# The aspect-ratio limit on the bit rate of unrepeated RC wiring

The following premises hold in all problems, unless a problem changes one of them explicitly.

1. A wire is a straight, uniform conductor of length $L$, cross-section $A_w$ and resistivity $\rho$. The current is spread evenly over the cross-section and $\rho$ does not depend on the size of the wire, so the resistance per length is $r=\rho/A_w$.
2. Each wire has its own grounded screen, which carries the return current without resistance and removes the coupling between wires. The dielectric is linear and loss-free, with a permittivity independent of frequency and size. The capacitance per length $c$ is that of the two-dimensional cross-section, without end fields.
3. The line has no inductance.
4. A voltage source without internal resistance drives the end $x=0$. The receiver at $x=L$ draws no current, and there is no repeater in between.

The total resistance and capacitance of one wire are $R=rL$ and $C=cL$, and its time constant is $\tau=RC=rcL^2$.

## Problem 1. Step response of one wire

(a) Derive the equation for the voltage $V(x,t)$ and show that the properties of the wire enter its solution at the receiver through $\tau$ alone.

(b) The wire is uncharged, and at $t=0$ the source steps from $0$ to $V_0$. Find the voltage at the receiver.

### Solution

(a) Let $I(x,t)$ be the current in the direction of increasing $x$. Ohm's law and charge conservation for a short piece of the wire give

$$\frac{\partial V}{\partial x}=-rI,\qquad \frac{\partial I}{\partial x}=-c\,\frac{\partial V}{\partial t}.$$

Eliminating $I$ leaves the diffusion equation $rc\,\partial V/\partial t=\partial^2V/\partial x^2$. In the variables $\xi=x/L$, $\theta=t/\tau$ and $u=V/V_0$ it reads

$$\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial\xi^2}.\tag{1}$$

The source prescribes $u$ at $\xi=0$, and the vanishing current at the receiver requires $\partial u/\partial\xi=0$ at $\xi=1$. Neither the equation nor these conditions contain $r$, $c$ or $L$. All wires therefore have the same response when time is measured in units of their own $\tau$.

(b) For the step, $u(0,\theta)=1$ and $u(\xi,0)=0$. The difference $1-u$ obeys Eq. (1), vanishes at $\xi=0$ and has zero slope at $\xi=1$. Separation of variables gives the modes

$$\sin(k_n\xi)\,e^{-k_n^2\theta},\qquad k_n=\frac{(2n+1)\pi}{2},\quad n=0,1,2,\dots$$

The sines are orthogonal on $0\le\xi\le1$, and the square of each has the integral $1/2$. The initial value $1-u=1$ thus has the coefficients

$$2\int_0^1\sin(k_n\xi)\,d\xi=\frac{2}{k_n}.$$

At the receiver $\sin k_n=(-1)^n$, so the step response $s(\theta)=u(1,\theta)$ is, for $\theta>0$,

$$s(\theta)=1-\frac{4}{\pi}\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\exp\!\left[-\frac{(2n+1)^2\pi^2\theta}{4}\right].\tag{2}$$

## Problem 2. The response rises monotonically

Show that $s(\theta)$ increases strictly from $0$ to $1$.

### Solution

Let $U(\xi,p)$ be the Laplace transform of $u$ with respect to $\theta$. Equation (1) becomes $\partial^2U/\partial\xi^2=pU$, with $U=1/p$ at $\xi=0$ and zero slope at $\xi=1$. The solution is

$$U(\xi,p)=\frac{\cosh[\sqrt p\,(1-\xi)]}{p\cosh\sqrt p}.$$

Since $s(0)=0$, the transform of the derivative $s'(\theta)$ is $pU(1,p)$. The product expansion of the hyperbolic cosine turns it into

$$pU(1,p)=\frac{1}{\cosh\sqrt p}=\prod_{n=0}^{\infty}\frac{1}{1+p/k_n^2}.$$

The $n$th factor is the transform of $k_n^2e^{-k_n^2\theta}$, a probability density with mean $1/k_n^2$. The means have the finite sum

$$\sum_{n=0}^{\infty}\frac{1}{k_n^2}=\frac{4}{\pi^2}\cdot\frac{\pi^2}{8}=\frac12,$$

so the convolution of all these densities converges to a probability density. By the convolution theorem that density is $s'(\theta)$, and hence $s'\ge0$.

The series (2) is analytic for $\theta>0$ and is not constant, so it cannot be flat on any interval. It tends to $1$ as $\theta\to\infty$. The response therefore increases strictly from $0$ to $1$.

## Problem 3. The bit rate of one wire

Simple signalling is defined as follows. During the slot $jT<t<(j+1)T$ the source holds the voltage $d_jV_0$, where the bit $d_j$ is $0$ or $1$. The receiver samples the voltage at the end of that slot and compares it with $V_0/2$. The eye opening $E$ is the lowest sample that a one can give minus the highest sample that a zero can give, divided by $V_0$.

(a) Find $E$, allowing for every possible sequence of earlier bits.

(b) Show that the requirement $E\ge\eta$, with $0<\eta<1$, limits the bit rate to $K/(RC)$, where $K$ is the same for all wires.

(c) Find a closed expression for a value of $K$ that meets the requirement, and evaluate both constants for $\eta$ = 0.5.

### Solution

(a) Write $\theta_T=T/\tau$. A single one is a step up followed, a time $T$ later, by a step down. The line is linear, so the sample of bit $d_0$, taken at $t=T$, is

$$\frac{V(L,T)}{V_0}=d_0\,s(\theta_T)+\sum_{j=1}^{\infty}d_{-j}\big[s\big((j+1)\theta_T\big)-s(j\theta_T)\big].$$

Later bits have not yet been sent and contribute nothing. By Problem 2 every bracket is positive, and the sum of all the brackets telescopes to $1-s(\theta_T)$.

The lowest one is therefore a one preceded by zeros, which gives $s(\theta_T)$. The highest zero is a zero preceded by ones, which gives $1-s(\theta_T)$. These two levels lie symmetrically about $1/2$, and

$$E=2s(\theta_T)-1.\tag{3}$$

(b) $E$ increases strictly from $-1$ to $1$ with $\theta_T$. There is thus a single value of $\theta_T$ at which $E=\eta$. Call it $1/K$, so that

$$s(1/K)=\frac{1+\eta}{2}.\tag{4}$$

The requirement $E\ge\eta$ is then equivalent to $T\ge\tau/K$, and the highest bit rate of the wire is

$$b=\frac{K}{RC}.\tag{5}$$

Equation (4) contains no property of the wire. For the stated sampling rule, $K$ is fixed by $\eta$.

(c) Put $q=\exp(-\pi^2\theta_T/4)$. The terms of the series (2) alternate in sign and decrease in size, so its sum lies between the first two partial sums. With Eq. (3) this gives

$$1-\frac{8q}{\pi}<E<1-\frac{8q}{\pi}+\frac{8q^9}{3\pi}.$$

Setting the lower bound equal to $\eta$ gives $q=\pi(1-\eta)/8$, which corresponds to the constant

$$K_1=\frac{\pi^2}{4\ln\dfrac{8}{\pi(1-\eta)}}.$$

At the rate $K_1/(RC)$ the eye opening exceeds $\eta$ by less than $8q^9/(3\pi)$, so $K_1<K$ and the requirement is met.

For $\eta$ = 0.5 the closed expression gives $K_1$ = 1.516, and the bound on the excess opening is 3.7 × 10⁻⁷. Solving Eq. (4) numerically with the series (2) gives $K$ = 1.516, which is the value used below.

## Problem 4. Capacitance per length under scaling

(a) Show that $c$ is unchanged when all dimensions of the cross-section, including those of the dielectric and the screen, are multiplied by the same factor $\lambda$.

(b) Find $c$ for a round wire of radius $a$ inside a coaxial screen of radius $\kappa a$, with $\kappa>1$ and a dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.

### Solution

(a) Let $\mathbf y$ be the position in the cross-section. Let $\phi(\mathbf y)$ solve $\nabla\cdot(\varepsilon\nabla\phi)=0$ with $\phi=1$ on the wire and $\phi=0$ on the screen. At a voltage $V$ the potential is $V\phi$. Equating the field energy per length to $cV^2/2$ gives

$$c=\int\varepsilon\,|\nabla\phi|^2\,d^2y,$$

where the integral covers the dielectric.

In the scaled cross-section the permittivity is $\varepsilon(\mathbf y/\lambda)$, and $\phi(\mathbf y/\lambda)$ satisfies both the field equation and the boundary conditions. The squared gradient acquires a factor $\lambda^{-2}$ and the element of area a factor $\lambda^2$. The two factors cancel. Thus $c$ depends on the shape of the cross-section and on the permittivities, but not on the size.

(b) At a distance $y$ from the axis, $\phi=\ln(\kappa a/y)/\ln\kappa$, so $|\nabla\phi|=1/(y\ln\kappa)$. Then

$$c=\frac{\varepsilon}{(\ln\kappa)^2}\int_a^{\kappa a}\frac{2\pi y\,dy}{y^2}=\frac{2\pi\varepsilon}{\ln\kappa}.\tag{6}$$

The radius $a$ has dropped out, as part (a) requires.

## Problem 5. The total rate of a bundle

A link of length $L$ consists of $N$ wires that carry independent bit streams. Their cross-sections $A_1,\dots,A_N$ add up to the total conductor cross-section $A$. The wires are geometrically similar in cross-section, screens included, and are made of the same materials.

(a) Find the highest total bit rate $B$.

(b) Find how $B$ changes when the same $A$ is split into more wires, and when all dimensions of the link, including $L$, are multiplied by $\lambda$.

(c) Express the result as a limit on the aspect ratio $L/\sqrt A$.

(d) Each wire is now given a separate return conductor of the same resistivity $\rho$, whose metal is counted in $A$. Find the highest rate at unchanged $c$.

(e) The link of part (a) is now cut into $m$ equal sections by repeaters. Each repeater samples and regenerates the bits, takes up no cross-section, and acts as the receiver and source of premise 4. Find the total rate.

### Solution

(a) By Problem 4 all the wires have the same $c$. Wire $i$ has the time constant $\rho cL^2/A_i$, and by Eq. (5) its rate is

$$b_i=\frac{KA_i}{\rho cL^2}.$$

This is proportional to $A_i$, with a coefficient common to all the wires. The sum over the bundle is therefore

$$\boxed{B=\frac{KA}{\rho cL^2}=B_0\,\frac{A}{L^2},\qquad B_0=\frac{K}{\rho c}.}\tag{7}$$

The product $\rho c$ has the dimension of time, so $B_0$ is a rate, and $A/L^2$ is a pure number.

(b) Neither $N$ nor the individual $A_i$ appear in Eq. (7). If one wire is replaced by $n$ similar wires of equal size and the same total area, each has $n$ times the resistance and the same capacitance. Each carries $1/n$ of the former rate, and together they carry the same rate as before.

Under uniform scaling, $A\to\lambda^2A$ and $L\to\lambda L$, while $c$ is unchanged. For each wire $R\to R/\lambda$ and $C\to\lambda C$. The product $RC$, the rate of each wire and the total $B$ all keep their values.

If the cross-section is scaled at fixed $L$, then $B\to\lambda^2B$. If the length is scaled at fixed cross-section, then $B\to B/\lambda^2$.

(c) A required total rate $B_{\rm req}$ can be reached if $B_{\rm req}\le B$, that is, if

$$\frac{L}{\sqrt A}\le\sqrt{\frac{B_0}{B_{\rm req}}}.\tag{8}$$

For given materials, cross-sectional shape and signalling rule, the required rate sets a largest aspect ratio, whatever the absolute size of the link.

(d) Let $V$ be the voltage between a wire and its return. The two conductors carry opposite currents, so their resistances per length add in the equations of Problem 1. If a fraction $w$ of the area $A_i$ goes to the wire and the rest to the return,

$$r=\frac{\rho}{wA_i}+\frac{\rho}{(1-w)A_i}=\frac{\rho}{w(1-w)A_i}.$$

With the same $w$ for all the wires, Eq. (7) is multiplied by $w(1-w)$. This factor is largest at $w=1/2$, where the rate is $KA/(4\rho cL^2)$. The dependence on $A/L^2$ is the same as before.

(e) Each section is a link of length $L/m$. All the sections work at the same time on successive bits, so the rate of the chain equals the rate of one section:

$$B_m=\frac{KA}{\rho c\,(L/m)^2}=m^2B.\tag{9}$$

The limit (8) now applies to the length of a section.

## Problem 6. The best use of a given space

Equal coaxial wires are packed in a hexagonal array, with screens of vanishing thickness that touch one another. The cells of the array fill a total cross-section $S$, which includes the dielectric. Find the ratio $\kappa$ that gives the highest total rate at fixed $S$ and $L$.

### Solution

A hexagonal cell drawn around a circle of radius $\kappa a$ has the area $2\sqrt3\,\kappa^2a^2$, of which $\pi a^2$ is conductor. Hence

$$\frac AS=\frac{\pi}{2\sqrt3\,\kappa^2}.$$

Inserting this fraction and Eq. (6) into Eq. (7) gives

$$B=\frac{K}{4\sqrt3\,\rho\varepsilon}\,\frac{\ln\kappa}{\kappa^2}\,\frac{S}{L^2}.$$

A larger $\kappa$ lowers the capacitance but leaves less room for metal. The derivative of $\ln\kappa/\kappa^2$ is $(1-2\ln\kappa)/\kappa^3$, which changes from positive to negative at $\ln\kappa=1/2$. The maximum therefore lies at $\kappa=\sqrt e$, where

$$c=4\pi\varepsilon,\qquad \frac AS=\frac{\pi}{2\sqrt3\,e},\qquad B=\frac{K}{8\sqrt3\,e\,\rho\varepsilon}\,\frac{S}{L^2}.\tag{10}$$

The choice of shape fixes the coefficient, and the rate remains proportional to an area divided by $L^2$.

## Problem 7. The inductance due to the field in the dielectric

A link consists of $N$ equal coaxial wires, each run at the rate $b$ of Eq. (5). The magnetic field in the non-magnetic dielectric gives a wire an inductance per length $l$, which premise 3 omits. Find the ratio $g=\omega l/r$ of the reactance of this inductance to the resistance at the fundamental angular frequency $\omega$ of a pattern of alternating ones and zeros. How does $g$ change under splitting and under uniform scaling?

### Solution

By Ampère's law the flux density between wire and screen is $\mu_0I/(2\pi y)$. Integrating from $a$ to $\kappa a$ gives the flux per length, and division by $I$ gives

$$l=\frac{\mu_0}{2\pi}\ln\kappa.$$

The alternating pattern has the period $2T$, so $\omega=\pi b=\pi K/(rcL^2)$. With $r=\rho N/A$,

$$g=\frac{\pi Kl}{r^2cL^2}=\frac{\pi Kl}{\rho^2c}\left(\frac{A}{NL}\right)^2.\tag{11}$$

At this frequency, including $l$ would change the series impedance per length from $r$ to $r(1+ig)$.

At fixed $A$ and $L$ the ratio falls as $1/N^2$, and under uniform scaling it varies as $\lambda^2$. Splitting a link or shrinking it thus leaves the rate (7) unchanged and reduces $g$.

## Problem 8. Aluminium wiring in silicon dioxide

Aluminium wires in silicon dioxide are represented by a model that obeys premises 1 to 4. Its metal has an assumed resistivity $\rho$ = 3.0 × 10⁻⁸ Ω m and its dielectric an assumed relative permittivity $\varepsilon_r$ = 4. The assumed geometry is the coaxial array of Problem 6 with $\kappa=\sqrt e$. All the results below belong to this model.

The link has the length $L$ = 10 mm and the total conductor cross-section $A$ = 100 µm². The required eye opening is $\eta$ = 0.5.

(a) Find $c$, $B_0$, the total rate $B$ and the space $S$ that the link occupies.

(b) Compare divisions of $A$ into 100, 400 and 1600 equal wires. Add a copy of the first design with all dimensions multiplied by $\lambda$ = 0.5.

(c) A total rate of 1000 Gbit/s is required. Find the largest aspect ratio without repeaters. Then meet the requirement in three ways: by changing $A$, by changing $L$, and by inserting repeaters into the design with 400 wires.

### Solution

(a) Equation (10) gives $c=4\pi\varepsilon_r\varepsilon_0$ = 445 pF/m, so that $\rho c$ = 1.34 × 10⁻¹⁷ s. With $K$ = 1.516 from Problem 3,

$B_0=K/(\rho c)$ = 1.14 × 10¹⁷ bit/s.

The aspect ratio of the link is $L/\sqrt A$ = 1000. By Eq. (7) the total rate is

$B=B_0A/L^2$ = **114 Gbit/s**.

The conductors fill the fraction $A/S$ = 0.334 of the array, so the link occupies $S$ = 300 µm².

(b) For each design the radius is $a=\sqrt{A/(\pi N)}$, the resistance is $R=\rho LN/A$ and the capacitance is $C=cL$. The rate $b$ of one wire follows from Eq. (5). The ratio $g$ follows from Eq. (11) with $l=\mu_0/(4\pi)$. The scaled copy has the length 5 mm and the conductor cross-section 25 µm².

| Quantity | First design | Second design | Third design | Scaled copy |
|---|---|---|---|---|
| $N$ | 100 | 400 | 1600 | 100 |
| $a$ (nm) | 564 | 282 | 141 | 282 |
| $R$ (Ω) | 300 | 1200 | 4800 | 600 |
| $C$ (pF) | 4.45 | 4.45 | 4.45 | 2.23 |
| $RC$ (ns) | 1.34 | 5.34 | 21.4 | 1.34 |
| $b$ (Gbit/s) | 1.14 | 0.284 | 0.0710 | 1.14 |
| $Nb$ (Gbit/s) | 114 | 114 | 114 | 114 |
| $g$ | 0.0119 | 7.43 × 10⁻⁴ | 4.64 × 10⁻⁵ | 0.00297 |

All four designs carry the same total rate. Among the first three, the gain in the number of wires cancels the loss in the rate of each. In the scaled copy, the higher resistance cancels the lower capacitance. The ratio $g$ is largest in the first design, where the reactance due to the field in the dielectric is 1.2 % of the resistive term at the fundamental frequency.

(c) By Eq. (8) the aspect ratio may not exceed $\sqrt{B_0/B_{\rm req}}$ = 337. The given link exceeds this value, and by Problem 5(b) neither splitting nor uniform scaling can bring it to the required rate.

The limit (8) is the aspect ratio at which the rate (7) falls to $B_{\rm req}$. The figure shows the total rate against $L/\sqrt A$ at fixed $B_0$ = 1.14 × 10¹⁷ bit/s, without repeaters and, by Eq. (9), with two and three sections. The line without repeaters crosses the required rate at 337, and $m$ sections move the crossing to $m$ times this value, so at the given aspect ratio of 1000 only the line for three sections reaches that rate.

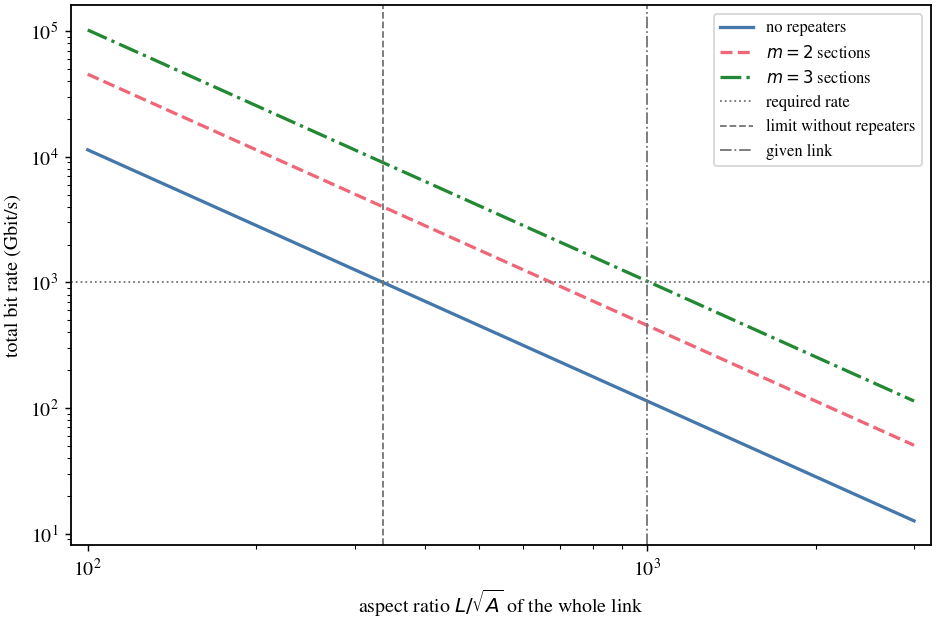

*Changing the cross-section.* At the given length, the conductor cross-section must be at least $B_{\rm req}L^2/B_0$ = 881 µm².

*Changing the length.* At the given cross-section, the link may be no longer than $\sqrt{B_0A/B_{\rm req}}$ = 3.37 mm.

*Inserting repeaters.* By Eq. (9) the number of sections must be at least $\sqrt{B_{\rm req}/B}$ = 2.97. The smallest whole number that serves is $m$ = 3. Equation (11), with $L/m$ in place of $L$, gives $g$ = 0.0067 for the design with 400 wires. Each section has the length 3.33 mm and the aspect ratio 333, which lies within the limit (8), and the repeated link carries $m^2B$ = 1022 Gbit/s.